# Green-function winding number and the topological Hamiltonian

## Definitions and result

Consider fermions at zero temperature on a translation-invariant two-dimensional lattice with $n$ orbitals per cell. We set $\hbar$ and the lattice constant to 1 and measure energies from the chemical potential. On the imaginary frequency axis the single-particle Green function is an $n\times n$ matrix $G(i\omega,\mathbf k)$ with real $\omega$. Its inverse is

$$K\equiv G^{-1}=i\omega-H_0(\mathbf k)-\Sigma(i\omega,\mathbf k),$$

where $H_0$ is the free Bloch Hamiltonian and $\Sigma$ is the self-energy. The **winding number** is

$$N_3=\frac{1}{24\pi^2}\int_{-\infty}^{\infty}d\omega\int_{\rm BZ}d^2k\;\epsilon^{\mu\nu\rho}\,\mathrm{tr}(A_\mu A_\nu A_\rho),\qquad A_\mu=G\,\partial_\mu G^{-1}. \tag{1}$$

The indices run over $\omega,k_x,k_y$, abbreviated $\omega,x,y$, and the orientation is $\epsilon^{\omega xy}=+1$. The trace is cyclic, so the six terms combine into

$$\epsilon^{\mu\nu\rho}\,\mathrm{tr}(A_\mu A_\nu A_\rho)=3\,\mathrm{tr}\big(A_\omega[A_x,A_y]\big). \tag{2}$$

The **topological Hamiltonian** is

$$h(\mathbf k)=-G^{-1}(0,\mathbf k)=H_0(\mathbf k)+\Sigma(0,\mathbf k).$$

Let $P(\mathbf k)$ project onto its eigenvectors with negative eigenvalue. With the Berry connection $i\langle u|\nabla_{\mathbf k}u\rangle$, the Chern number of these bands is

$$C[h]=\frac{i}{2\pi}\int_{\rm BZ}d^2k\;\mathrm{tr}\big(P[\partial_xP,\partial_yP]\big). \tag{3}$$

Under the three premises below, $N_3$ is unchanged by smooth deformations that keep $G$ finite and invertible, and

$$\boxed{N_3=-C[h]}. \tag{4}$$

Reversing the orientation in (1) turns the minus sign into a plus. For free electrons $h=H_0$, and $C[h]$ is the Chern number of the occupied bands. Route 1 derives (4) for any $n$ by deforming $G$. Route 2 derives it for two-band Green functions of Dirac form by counting the preimages of a point on a sphere.

## Premises

**P1: closed zone and decay.** $G$ is periodic in $\mathbf k$, so the Brillouin zone is a torus, and $G$ is smooth for $\omega\neq0$. At large $|\omega|$, the matrix $K-i\omega$ and its first derivatives are bounded, uniformly in $\mathbf k$. It follows that $G$ and each $A_\mu$ are $O(1/|\omega|)$, and that the integrand of (1) is $O(1/|\omega|^3)$.

**P2: spectral representation.** For $\omega\ne0$, $G$ has the Lehmann form

$$G(i\omega,\mathbf k)=\int\frac{d\rho_{\mathbf k}(E)}{i\omega-E},\qquad \int d\rho_{\mathbf k}(E)=1,$$

with Hermitian, positive semidefinite weights $d\rho_{\mathbf k}$ on the real energy axis.

**P3: no singularity at zero frequency.** $G$ extends smoothly through $\omega=0$, and $G(0,\mathbf k)$ is invertible for every $\mathbf k$.

P2 gives $G(i\omega)^\dagger=G(-i\omega)$. Together with P3, this makes $h$ Hermitian with no zero eigenvalue. The projector $P$ is then a contour integral of the resolvent of $h$ around the negative eigenvalues, and it is smooth in $\mathbf k$ even where those eigenvalues cross one another.

P2 also controls all nonzero frequencies. There $G$ is finite, because $|i\omega-E|\ge|\omega|$. For any vector $u\ne0$,

$$\mathrm{Im}\,u^\dagger Gu=-\omega\int\frac{u^\dagger d\rho_{\mathbf k}(E)\,u}{\omega^2+E^2}. \tag{5}$$

The integral is positive, so $Gu\neq0$ and $G$ is invertible. Any vector $w\neq0$ can therefore be written $w=Gu$, and $w^\dagger Kw=u^\dagger G^\dagger u$ is the complex conjugate of $u^\dagger Gu$. This gives the **sign property**

$$\mathrm{sgn}\big(\mathrm{Im}\,w^\dagger Kw\big)=\mathrm{sgn}\,\omega\qquad(\omega\ne0). \tag{6}$$

## Route 1: deformation to a flat-band problem

### Step 1. Homotopy invariance

Write $A=K^{-1}\mathrm dK$ as a matrix-valued one-form, with wedge products understood. The integrand of (1) is the three-form $\mathrm{tr}\,A^3$. Differentiating $K^{-1}K=1$ gives $\mathrm dA=-A^2$, and hence $\mathrm d(A^2)=0$.

Let $K_\lambda$ be a smooth family of invertible matrices that obeys P1 uniformly in $\lambda$, with $\partial_\lambda K$ bounded. Define $\eta=K^{-1}\partial_\lambda K$. Then $\partial_\lambda K=K\eta$ and $\partial_\lambda K^{-1}=-\eta K^{-1}$, so

$$\partial_\lambda A=-\eta A+K^{-1}\mathrm d(K\eta)=\mathrm d\eta+A\eta-\eta A.$$

Moving a one-form past a two-form under the trace costs no sign. The three terms in the derivative of $\mathrm{tr}\,A^3$ are therefore equal, and $\mathrm{tr}(A\eta A^2)=\mathrm{tr}(\eta A^3)$ cancels the contribution of $-\eta A$. What remains is

$$\partial_\lambda\,\mathrm{tr}\,A^3=3\,\mathrm{tr}(\mathrm d\eta\,A^2)=3\,\mathrm d\,\mathrm{tr}(\eta A^2). \tag{7}$$

Integrate (7) over the zone and over $|\omega|\le\Omega$, and apply Stokes' theorem. The torus has no boundary, which leaves the two surfaces $\omega=\pm\Omega$. On them $\eta$, $A_x$ and $A_y$ are each $O(1/\Omega)$, so the surface terms vanish as $\Omega\to\infty$. Thus $dN_3/d\lambda=0$.

### Step 2. Removing the frequency dependence of the self-energy

Take the straight path

$$K_\lambda=(1-\lambda)K+\lambda\,(i\omega-h),\qquad 0\le\lambda\le1.$$

It replaces $\Sigma(i\omega,\mathbf k)$ gradually by $\Sigma(0,\mathbf k)$ and inherits the bounds of P1. To use Step 1 we must show that $K_\lambda$ is invertible along the path.

At $\omega=0$, $K_\lambda=-h$ for every $\lambda$, and this is invertible by P3. At $\omega\ne0$, for any $w\ne0$,

$$\mathrm{Im}\,w^\dagger K_\lambda w=(1-\lambda)\,\mathrm{Im}\,w^\dagger Kw+\lambda\,\omega\,w^\dagger w.$$

By (6), this is a weighted mean of two nonzero numbers that both have the sign of $\omega$. It cannot vanish, so $K_\lambda w\neq0$. Hence $G$ has the same winding number as the free Green function $(i\omega-h)^{-1}$.

### Step 3. Flattening the bands

Define $S=1-2P$, which equals $-1$ on the negative bands of $h$ and $+1$ on the positive ones. For a fixed energy $E_0>0$ take the path

$$h_s=(1-s)\,h+sE_0S,\qquad 0\le s\le1.$$

Each eigenvalue moves to $\pm E_0$ without changing sign. Since $h_s$ is Hermitian with no zero eigenvalue, $i\omega-h_s$ stays invertible, and Step 1 applies again. Rescaling $\omega$ and $K$ by $E_0$ leaves (1) unchanged. It remains to evaluate (1) for

$$K=i\omega-S,\qquad G=-\frac{i\omega+S}{1+\omega^2},$$

where the inverse follows from $S^2=1$.

### Step 4. The frequency integral

Write $S_j=\partial_jS$ for $j=x,y$. Then $A_\omega=iG$ and $A_j=-GS_j$. Differentiating $S^2=1$ shows that $S_j$ anticommutes with $S$, so

$$S_xG=\bar G\,S_x,\qquad \bar G=-\frac{i\omega-S}{1+\omega^2},\qquad G\bar G=-\frac{1}{1+\omega^2}.$$

These relations give

$$\mathrm{tr}(A_\omega A_xA_y)=i\,\mathrm{tr}(G^2\bar G\,S_xS_y)=\frac{i\,\mathrm{tr}\big[(i\omega+S)S_xS_y\big]}{(1+\omega^2)^2}.$$

Now subtract the same expression with $x$ and $y$ exchanged. The term proportional to $i\omega$ drops out, because a commutator has zero trace. For the same reason, inserting $S=1-2P$ gives $\mathrm{tr}(S[S_x,S_y])=-8\,\mathrm{tr}(P[\partial_xP,\partial_yP])$. By (2),

$$\epsilon^{\mu\nu\rho}\,\mathrm{tr}(A_\mu A_\nu A_\rho)=-\frac{24\,i}{(1+\omega^2)^2}\,\mathrm{tr}\big(P[\partial_xP,\partial_yP]\big).$$

With $\int_{-\infty}^\infty d\omega\,(1+\omega^2)^{-2}=\pi/2$, equation (1) becomes

$$N_3=-\frac{i}{2\pi}\int_{\rm BZ}d^2k\;\mathrm{tr}\big(P[\partial_xP,\partial_yP]\big)=-C[h],$$

which is (4).

## Route 2: counting preimages on a sphere

This route keeps $G$ fixed. Take $n=2$ and the **Dirac form**

$$K=iq_0(\omega,\mathbf k)-\mathbf q(\omega,\mathbf k)\cdot\boldsymbol\sigma, \tag{8}$$

where $\boldsymbol\sigma$ are the Pauli matrices and the four-vector $q=(q_0,\mathbf q)$ is real. The free Green function $G^{-1}=i\omega-\mathbf d\cdot\boldsymbol\sigma$ has $q=(\omega,\mathbf d)$, and a self-energy may give all four components a further dependence on frequency and momentum. The inverse of (8) is

$$G=-\frac{iq_0+\mathbf q\cdot\boldsymbol\sigma}{|q|^2},\qquad |q|^2=q_0^2+\mathbf q^2,$$

so $G$ is finite and invertible where $0<|q|<\infty$.

For a unit vector $u$ we have $\mathrm{Im}\,u^\dagger Gu=-q_0/|q|^2$. Comparison with (5) gives

$$q_0=\omega\,a(\omega,\mathbf k),\qquad a=|q|^2\int\frac{u^\dagger d\rho_{\mathbf k}\,u}{\omega^2+E^2}>0. \tag{9}$$

The integral does not decrease as $|\omega|$ decreases, and $|q|$ has a nonzero limit by P3. Hence $a=\partial_\omega q_0$ is positive at $\omega=0$ as well. The topological Hamiltonian is $h=\mathbf b\cdot\boldsymbol\sigma$ with $\mathbf b(\mathbf k)=\mathbf q(0,\mathbf k)$.

### Step 1. The integrand is a Jacobian

Let $\hat q=q/|q|$, a point on the unit three-sphere $S^3$. Then

$$K=i|q|\,U,\qquad U=\hat q_0+i\sum_{a=1}^3\hat q_a\sigma_a\in SU(2),$$

and $A_\mu=\partial_\mu\ln|q|+U^{-1}\partial_\mu U$. The first term is a multiple of the unit matrix. It drops out of (2), because it commutes with every matrix and a commutator has zero trace.

Multiplying $U$ from the left by a constant $SU(2)$ matrix leaves $U^{-1}\partial_\mu U$ unchanged and acts on $\hat q$ as a proper rotation of four-space. We can therefore evaluate the integrand at a point where $U=1$. There $U^{-1}\partial_\mu U=i\sum_a\partial_\mu\hat q_a\,\sigma_a$, and $\mathrm{tr}(\sigma_a\sigma_b\sigma_c)=2i\epsilon_{abc}$ gives

$$\epsilon^{\mu\nu\rho}\,\mathrm{tr}(A_\mu A_\nu A_\rho)=2\,\epsilon^{\mu\nu\rho}\epsilon_{abc}\,\partial_\mu\hat q_a\,\partial_\nu\hat q_b\,\partial_\rho\hat q_c=12\det(\partial_\mu\hat q_a).$$

At $\hat q=(1,0,0,0)$ this $3\times3$ determinant equals the $4\times4$ determinant with columns $\hat q,\partial_\omega\hat q,\partial_x\hat q,\partial_y\hat q$. The latter is invariant under proper rotations, so it gives the integrand at every point. Parts of the derivatives parallel to $q$ do not contribute to it, and therefore

$$N_3=\frac{1}{2\pi^2}\int d\omega\,d^2k\;\frac{J}{|q|^4},\qquad J=\det[\,q,\ \partial_\omega q,\ \partial_xq,\ \partial_yq\,]. \tag{10}$$

Here $J/|q|^4$ is the Jacobian of the map $(\omega,\mathbf k)\mapsto\hat q$, and $2\pi^2$ is the volume of $S^3$.

### Step 2. The integral is a signed count

We use the degree theorem. It applies to a smooth map between oriented manifolds of equal dimension, if the target is connected and the map is proper, meaning that compact sets have compact preimages. A regular value is a target point at whose preimages the Jacobian is nonzero. The theorem states that the number of preimages, counted with the sign of the Jacobian, is the same for all regular values. The integral of the Jacobian equals this number, the degree, times the volume of the target.

By P1, $\hat q$ tends to $(\pm1,0,0,0)$ as $\omega\to\pm\infty$, uniformly in $\mathbf k$. Remove these two points from $S^3$ and their preimages from the domain. The target stays connected and keeps its volume, and the map becomes proper. Thus, for any other regular value $p$,

$$N_3=\sum_{\hat q(\omega,\mathbf k)=p}\mathrm{sgn}\,J. \tag{11}$$

So $N_3$ is an integer. Along a smooth family of the form (8) that obeys P1 uniformly and has $q\neq0$, the integral (10) is continuous and hence constant. This is homotopy invariance within the Dirac form.

### Step 3. A target whose preimages lie at zero frequency

Choose $p=(0,\mathbf e)$, where the unit three-vector $\mathbf e$ is a regular value of the map $\mathbf k\mapsto\hat{\mathbf b}=\mathbf b/|\mathbf b|$. Such a vector exists by Sard's theorem. A preimage of $p$ needs $q_0=0$, which by (9) forces $\omega=0$. The preimages are therefore the momenta at which $\hat{\mathbf b}=\mathbf e$.

On the plane $\omega=0$ we have $q_0=\partial_xq_0=\partial_yq_0=0$ and $\partial_\omega q_0=a$. The first row of the determinant $J$ is $(0,a,0,0)$, and expansion along it gives

$$J\big|_{\omega=0}=-a\;\mathbf b\cdot(\partial_x\mathbf b\times\partial_y\mathbf b). \tag{12}$$

The derivative $\partial_\omega\mathbf q$ has dropped out. Since $a>0$, the point $p$ is a regular value, and (11) becomes

$$N_3=-\sum_{\hat{\mathbf b}(\mathbf k)=\mathbf e}\mathrm{sgn}\big[\mathbf b\cdot(\partial_x\mathbf b\times\partial_y\mathbf b)\big]. \tag{13}$$

### Step 4. The count is the Chern number

For $h=\mathbf b\cdot\boldsymbol\sigma$ the projector is $P=\tfrac12(1-\hat{\mathbf b}\cdot\boldsymbol\sigma)$. The Pauli algebra gives

$$[\partial_xP,\partial_yP]=\tfrac i2\,(\partial_x\hat{\mathbf b}\times\partial_y\hat{\mathbf b})\cdot\boldsymbol\sigma,$$

and multiplying by $P$ and taking the trace leaves $-\tfrac i2\,\hat{\mathbf b}\cdot(\partial_x\hat{\mathbf b}\times\partial_y\hat{\mathbf b})$. Equation (3) then reads

$$C[h]=\frac1{4\pi}\int d^2k\;\frac{\mathbf b\cdot(\partial_x\mathbf b\times\partial_y\mathbf b)}{|\mathbf b|^3}. \tag{14}$$

This is the Jacobian integral of a map from the torus to the unit two-sphere, divided by the area of that sphere. By the degree theorem it equals the sum in (13). Hence $N_3=-C[h]$, which is again (4).

## Where the winding number can change

Follow a path in parameter space on which P1 and P2 hold and the spectral weights vary continuously with the parameter and with $\mathbf k$. By (5), $G$ is finite and invertible at every $\omega\ne0$ along the whole path. If $G(0,\mathbf k)$ also stays continuous and invertible, then $P$ varies continuously and the integer $C[h]$ is constant. A change of $N_3$ therefore requires one of two events at $\omega=0$.

- **A pole.** $G(0,\mathbf k)$ ceases to be finite and continuous. This requires spectral weight to reach $E=0$, because $1/E$ is bounded and continuous outside a gap. A discrete level of nonzero weight at $E=0$ is a pole of $G$.
- **A zero.** $G(0,\mathbf k)$ stays finite but $\det G(0,\mathbf k)$ vanishes. An eigenvalue of $h$ then diverges, and so does $\Sigma(0,\mathbf k)$.

## The massive Dirac cone

### A single cone

Take $G^{-1}=i\omega-\mathbf d\cdot\boldsymbol\sigma$ with $\mathbf d=(vk_x,vk_y,m)$, velocity $v>0$ and mass $m\neq0$. Allow a momentum-independent self-energy that replaces $\omega$ by $q_0(\omega)$ and $m$ by a bounded function $M(\omega)$. Then $q=(q_0,vk_x,vk_y,M)$ and $J=v^2(q_0M'-Mq_0')$, where a prime denotes $d/d\omega$.

The integrand of (10) was obtained pointwise, so it holds on the infinite momentum plane too. Using

$$\int d^2k\,\frac{v^2}{(q_0^2+M^2+v^2k^2)^2}=\frac{\pi}{q_0^2+M^2},$$

we find

$$N_3^{\rm cone}=\frac1{2\pi}\int_{-\infty}^\infty d\omega\,\frac{q_0M'-Mq_0'}{q_0^2+M^2}=-\frac{\Delta\theta}{2\pi}. \tag{15}$$

Here $\Delta\theta$ is the total change in the argument of $M+iq_0$. When $q_0$ has the sign of $\omega$, this complex number runs from $-i\infty$ to $+i\infty$ and crosses the real axis once, at $M(0)$. For $M(0)\neq0$ this gives $\Delta\theta=\pi\,\mathrm{sgn}\,M(0)$, so

$$N_3^{\rm cone}=-\tfrac12\,\mathrm{sgn}\,M(0).$$

Integrating (14) over the plane with $\mathbf b=(vk_x,vk_y,M(0))$ gives $+\tfrac12\,\mathrm{sgn}\,M(0)$, in agreement with (4). The value is a half-integer because the plane is not the closed zone of P1: $\hat{\mathbf b}$ covers one hemisphere. For the free cone $M(0)=m$.

### The cone on a lattice

To satisfy P1, take

$$\mathbf d=\big(t\sin k_x,\ t\sin k_y,\ m+t(2-\cos k_x-\cos k_y)\big),\qquad t>0. \tag{16}$$

To first order in $\mathbf k$ this is the cone with $v=t$. The vector $\mathbf d$ lies along the $z$ axis at four momenta, where $\mathbf d\cdot(\partial_x\mathbf d\times\partial_y\mathbf d)=t^2\chi\,d_z$ with $\chi=\cos k_x\cos k_y$.

| $\mathbf k$ | $d_z$ | $\chi$ |
|---|---|---|
| $(0,0)$ | $m$ | $+1$ |
| $(\pi,0)$ and $(0,\pi)$ | $m+2t$ | $-1$ |
| $(\pi,\pi)$ | $m+4t$ | $+1$ |

Choosing $\mathbf e=+\hat{\mathbf z}$ in (13) counts the points with $d_z>0$, and $\mathbf e=-\hat{\mathbf z}$ counts those with $d_z<0$. Both choices give $N_3$, and their average is

$$N_3=-\tfrac12\big[\mathrm{sgn}\,m-2\,\mathrm{sgn}(m+2t)+\mathrm{sgn}(m+4t)\big]. \tag{17}$$

Thus $N_3=+1$ for $-2t<m<0$, $N_3=-1$ for $-4t<m<-2t$, and $N_3=0$ for $m>0$ or $m<-4t$.

### A change through a pole

Couple the two orbitals, with a real amplitude $V>0$, to two auxiliary orbitals with Hamiltonian $H_f$:

$$\mathcal H=\begin{pmatrix}\mathbf d\cdot\boldsymbol\sigma&V\\V&H_f\end{pmatrix}.$$

Let $G$ be the upper left block of $(i\omega-\mathcal H)^{-1}$. Expansion in the eigenvectors of $\mathcal H$ shows that P2 holds. Eliminating the auxiliary orbitals gives $\Sigma=V^2(i\omega-H_f)^{-1}$.

For $H_f=g\sigma_z$ with $g>0$, the inverse Green function has the Dirac form, with $m$ replaced by $M(\omega)$ and

$$q_0=\omega\Big(1+\frac{V^2}{\omega^2+g^2}\Big),\qquad M=m-\frac{V^2g}{\omega^2+g^2}.$$

The topological Hamiltonian is the free one with mass $M(0)=m-V^2/g$. For $m>0$ this mass changes sign at $V_c=\sqrt{mg}$, where $G(0,\mathbf 0)=-\sigma_z/M(0)$ diverges.

Take a model with the assumed parameters $m$ = 0.1 eV, $g$ = 0.2 eV and $t$ = 1 eV, for which $V_c$ = 0.141 eV. The table uses two assumed couplings, one on each side of $V_c$.

| $V$ (eV) | $M(0)$ (eV) | Cone: numerical integral (15) | Lattice: (17) with mass $M(0)$ |
|---|---|---|---|
| 0.1 | 0.0500 | −0.500 | 0 |
| 0.2 | −0.100 | 0.500 | 1 |

In both rows the lattice $H_0$ has Chern number zero. The change of $N_3$ comes from the self-energy.

### A change through a zero

Now choose $H_f=-\mathbf d\cdot\boldsymbol\sigma$, with $\mathbf d$ from (16). Then $\Sigma=-V^2(i\omega-\mathbf d\cdot\boldsymbol\sigma)/(\omega^2+\mathbf d^2)$, and

$$G=-\frac{i\omega+\mathbf d\cdot\boldsymbol\sigma}{\omega^2+\mathbf d^2+V^2},\qquad h=\Big(1+\frac{V^2}{\mathbf d^2}\Big)\,\mathbf d\cdot\boldsymbol\sigma.$$

Wherever $\mathbf d\neq0$, $h$ is a positive multiple of $\mathbf d\cdot\boldsymbol\sigma$ and has the same projector $P$. Equation (17) therefore holds unchanged, and $N_3$ drops from 1 to 0 as $m$ increases through zero.

The poles of $G$ lie at the energies $\pm\sqrt{\mathbf d^2+V^2}$, at least $V$ away from zero for every $m$. At $m=0$, however, $G(0,\mathbf 0)=0$. In this model $N_3$ changes through a zero of $G$ while the spectral gap stays open.

## What each route assumes

Both routes use P1 and P3. They use P2 at different points and need different further input.

| | Route 1: deformation | Route 2: counting |
|---|---|---|
| Matrix structure | Any $n$; bands of $h$ on the same side of zero may cross | $n=2$, with the real Dirac form (8) |
| Use of P1 | Removes the surface terms of (7) | Makes the map to $S^3$ proper once two points are removed |
| Use of P2 | Makes $h$ Hermitian and keeps $K_\lambda$ invertible through (6) | Gives $a>0$, which puts the preimages at $\omega=0$ and fixes their signs |
| Use of P3 | Keeps the path invertible at $\omega=0$ and makes $P$ smooth | Makes $\hat{\mathbf b}$ a smooth map on the whole zone |
| Theorems used | Stokes' theorem | Degree theorem and Sard's theorem |
| Why $N_3$ is an integer | It equals minus a Chern number | It is a signed count of points |

Route 1 remains valid if P2 is replaced by (6) together with a Hermitian $h$. Route 2 remains valid if P2 is replaced by $q_0=\omega a$ with $a>0$.

Without such a condition, P1 and P3 do not imply (4). As a counterexample, take the lattice model (16) with $0<m<2t$ and $g>0$, and replace $\omega$ and $m$ by

$$q_0=\omega\,\frac{\omega^2-g^2}{\omega^2+g^2},\qquad M=m\,\frac{g^2-3\omega^2}{g^2+\omega^2}.$$

The function $q_0$ vanishes at $\omega=0$, with slope $-1$ and $M=m$, and at $\omega=\pm g$, with slope $+1$ and $M=-m$. At these three frequencies $\mathbf q$ is nonzero throughout the zone. So $G$ is finite and invertible everywhere and obeys P1 and P3, while the negative slope at $\omega=0$ violates (9).

Equation (11) still applies, and the expansion (12) can be made at each zero $\omega_j$ of $q_0$. It gives

$$N_3=-\sum_j\mathrm{sgn}\big[q_0'(\omega_j)\big]\,C_j,$$

where $C_j$ is the Chern number of $\mathbf q(\omega_j,\mathbf k)\cdot\boldsymbol\sigma$. By (17) and (4), $C_j=0$ at $\omega=0$ and $C_j=-1$ at $\omega=\pm g$. Hence on the lattice $N_3=2$, although $C[h]=0$. The two nonzero terms of the sum come from the zeros of $q_0$ at $\omega=\pm g$, which P2 excludes by (9). For the single cone with the same two functions and the assumed $m$ and $g$ above, numerical integration of (15) gives 1.50, which exceeds $-\tfrac12\,\mathrm{sgn}\,M(0)=-\tfrac12$ by the same amount, 2.

Only the curve of the counterexample passes through 1, at $\Omega=g$ where its $q_0$ vanishes again, and it goes on to $\tfrac32$. The figure shows the cone integral (15), restricted to frequencies between $-\Omega$ and $\Omega$, against the cutoff $\Omega$ for $m$ = 0.1 eV and $g$ = 0.2 eV. The other two curves belong to the model with $H_f=g\sigma_z$ at $V$ = 0.1 eV and $V$ = 0.2 eV, which obeys P2, and they tend to $-\tfrac12\,\mathrm{sgn}\,M(0)$.

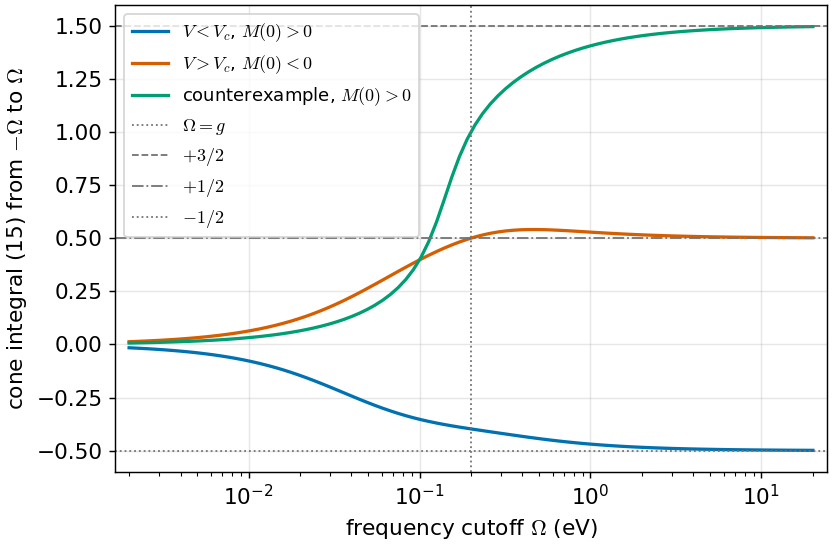

